COLLAPSE OF A SPIN-½ 6j TIMES A PARITY 3j

Conventions. ħ = 1 in angular momenta. (a b c; α β γ) is a 3j symbol and {a b c; d e f} a 6j symbol, upper row first. Orbital momentum is coupled before spin, j = l ± ½ and j' = l' ± ½, with Condon–Shortley phases. Reversing all projections of a 3j, or exchanging two of its columns, multiplies it by (−1)^(a+b+c). Its link to the Clebsch–Gordan coefficient is
(a b c; α β γ) = (−1)^(a−b−γ) ⟨aα bβ|c −γ⟩/√(2c+1).

PROBLEM 1. Show that (l j ½; 0 ½ −½) = (−1)^(j−½)/√(2(2l+1)), so that its sign knows j but not l.

Solution. The operator 2L·S has eigenvalue λ = l for j = l+½ and λ = −l−1 for j = l−½. Take l ≥ 1 and total projection −½. In the basis |m_l = 0, σ = −½⟩, |−1, +½⟩ its matrix is [[0, Λ], [Λ, −1]] with Λ² = l(l+1). An eigenvector (a, b) obeys Λb = λa, hence
a² = Λ²/(Λ²+λ²) = (j+½)/(2l+1).

Sign of a. For j = l+½, lowering |l, +½⟩ produces positive coefficients. For j = l−½ and any projection m, the same eigenvalue equation gives b/a = (m−l−½)/Λ_m with Λ_m > 0, so a and b have opposite signs. The phase convention sets a > 0 at m = j, so b < 0 there. On the way down the σ = +½ part is fed by L₋ alone, so b stays negative and a stays positive. Therefore
⟨l0 ½−½|j −½⟩ = +√((j+½)/(2l+1)),
which also holds for l = 0, where the coefficient is 1.

The link to the 3j gives (l ½ j; 0 −½ ½) = (−1)^(l−1)/√(2(2l+1)), because (j+½)/(2j+1) = ½. Exchanging the last two columns adds (−1)^(l+j+½). The total exponent is 2l+j−½, and 2l is even.

PROBLEM 2. Reduce the product (l l' k; 0 0 0){l l' k; j' j ½} to one term when l+l'+k is even.

Solution. Let all four triads (l l' k), (j j' k), (l j ½), (l' j' ½) be allowed. The standard relation between a 6j and three 3j symbols, taken at zero orbital projections, is

(l l' k; 0 0 0){l l' k; j' j ½}
= Σ (−1)^(j+j'+½+μ₁+μ₂+μ₃) (l j ½; 0 μ₂ −μ₃)(j' l' ½; −μ₁ 0 μ₃)(j' j k; μ₁ −μ₂ 0).

Each 3j needs projections that add to zero, so μ₁ = μ₂ = μ₃ = μ = ±½. Two terms survive.

Compare them. Going from μ = ½ to μ = −½ reverses all projections in three symbols, which gives (−1)^(l+l'+k+1+2j+2j') = (−1)^(l+l'+k+1), since 2j+2j' is even. The explicit phase (−1)^(3μ) changes by another −1. The second term is thus (−1)^(l+l'+k) times the first. For an even sum the terms are equal, and the product is twice the μ = ½ term:

2(−1)^(j+j') (l j ½; 0 ½ −½)(j' l' ½; −½ 0 ½)(j' j k; ½ −½ 0).

PROBLEM 3. Prove, for l+l'+k even,
√((2l+1)(2l'+1)) (l l' k; 0 0 0){l l' k; j' j ½} = −(j j' k; ½ −½ 0).

Solution. Problem 1 gives the first 3j of that term. In the second, reversing the projections and exchanging the first two columns produce the same sign twice, so it equals (l' j' ½; 0 ½ −½) = (−1)^(j'−½)/√(2(2l'+1)). In the third, the same two moves give (j' j k; ½ −½ 0) = (j j' k; ½ −½ 0).

Collect the factors. The 2 cancels the two roots of 2. The phase is (−1)^(j+j') (−1)^(j+j'−1) = (−1)^(2j+2j'−1) = −1. This is the stated identity.

Forbidden triads. If (j j' k) is forbidden, both sides are zero. If it is allowed, then k ≤ j+j' ≤ l+l'+1 and k ≥ |j−j'| ≥ |l−l'|−1. The even sum excludes k = l+l'+1 and k = |l−l'|−1, so (l l' k) is allowed too. No case is left over.

PROBLEM 4. Let C^k_q = √(4π/(2k+1)) Y_kq, and define reduced elements by
⟨jm|C^k_q|j'm'⟩ = (−1)^(j−m) (j k j'; −m q m') ⟨j‖C^k‖j'⟩.
Find ⟨lj‖C^k‖l'j'⟩.

Solution. C^k acts on the orbital part, so the decoupling formula gives
⟨lj‖C^k‖l'j'⟩ = (−1)^(l+½+j'+k) √((2j+1)(2j'+1)) {l j ½; j' l' k} ⟨l‖C^k‖l'⟩,
with ⟨l‖C^k‖l'⟩ = (−1)^l √((2l+1)(2l'+1)) (l k l'; 0 0 0).

The two factors (−1)^l cancel. Exchanging upper and lower entries in the last two columns of the 6j turns it into {l l' k; j' j ½}. For an odd sum l+l'+k the 3j with zero projections vanishes. For an even sum its columns may be exchanged freely, and Problem 3 gives

⟨lj‖C^k‖l'j'⟩ = (−1)^(j'+k−½) √((2j+1)(2j'+1)) (j j' k; ½ −½ 0).

The right side contains neither l nor l'. They enter through the parity condition alone.

PROBLEM 5. A Dirac state in a central potential is
ψ = (1/r) (G Ω_κm, iF Ω_−κm), with j = |κ|−½.
Here Ω is the coupled spin-angle function, and σ·r̂ Ω_κm = −Ω_−κm. The large component has orbital momentum l, the small one l̄ = 2j−l. Find the matrix element of f(r)C^k_q, multiplied by the 4×4 unit matrix.

Solution. The operator joins large to large and small to small. Since l̄ = l ± 1 and l̄' = l' ± 1, the sums l̄+l̄'+k and l+l'+k differ by 0 or ±2. Both pairs pass the parity test or both fail it. By Problem 4 their angular elements are then equal, sign included. The factors i and −i multiply to 1, so

⟨ψ|f C^k_q|ψ'⟩ = (−1)^(j−m) (j k j'; −m q m') ⟨lj‖C^k‖l'j'⟩ ∫ f (GG' + FF') dr.

One angular factor stands before the whole radial integral.

PROBLEM 6. For one electron bound to a fixed point charge Z, with ζ = Zα and 0 < ζ < 1, find D = ⟨2p3/2, m=½| z |1s½, m=½⟩.

Solution. Angular part. Here z = rC¹_0. Problem 4 gives the reduced element 2/√3, and the 3j in front turns it into √2/3. The large pair is p3/2 with s½, the small pair d3/2 with p½. Both give √2/3.

Radial part. Measure r in ħ/(mc) and energy in mc², so that the potential is −ζ/r. The radial equations are
G' + κG/r = (ε+1+ζ/r)F,  F' − κF/r = −(ε−1+ζ/r)G,
where the prime means d/dr. Both states have κ = −n, with n = 1 and n = 2. Insert G = N r^γ e^(−λr) and F = −bG, and match powers of r:
n−γ = bζ,  λ = b(1+ε),  b(n+γ) = ζ,  bλ = 1−ε.
The solution is
γ = √(n²−ζ²),  b = ζ/(n+γ),  ε = γ/n,  λ = ζ/n.

With x = Zr/a₀ the exponential becomes e^(−x/n). Normalising ∫(G²+F²)dx = 1 gives N² = (2/n)^(2γ+1)/[(1+b²)Γ(2γ+1)]. Label γ and b by n. The product FF' is b₁b₂ times GG', and one gamma integral remains:

D = (√2/3)(a₀/Z) · (1+b₁b₂)/√((1+b₁²)(1+b₂²)) · 2^(γ₁+½) Γ(γ₁+γ₂+2) / [√(Γ(2γ₁+1)Γ(2γ₂+1)) (3/2)^(γ₁+γ₂+2)].

For ζ → 0 this becomes D = (2⁸√3/3⁶) a₀/Z.

The small components supply the share b₁b₂/(1+b₁b₂) of the radial integral. For the nuclear charges of Si, Ge and W the formula gives:

Z | ZD/a₀ | share of small components
14 | 0.6059 | 0.00131
32 | 0.5959 | 0.00689
74 | 0.5371 | 0.0388

Down the table ZD/a₀ falls and the share of the small components grows. The angular factor √2/3 is the same in every row and for both components.

The full ZD/a₀ is compared with the part that the large components alone supply, and both with the limit ζ → 0, as functions of Z for the 2p3/2 and 1s½ states with m = ½. The two curves leave the limit together at small Z and fall ever further below it. The gap between them is the contribution of the small components, which widens with Z and offsets only part of the fall.

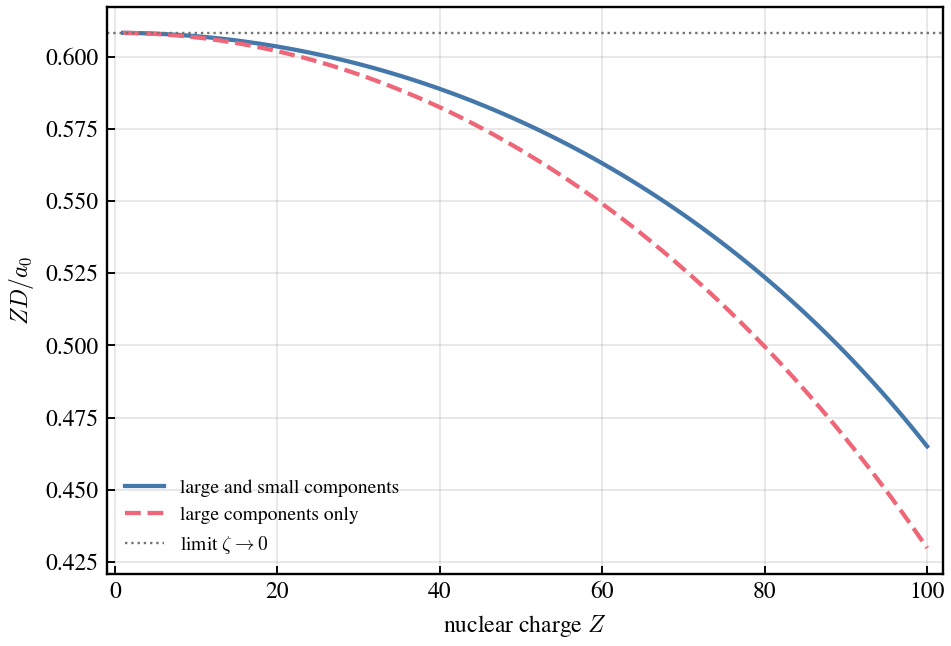

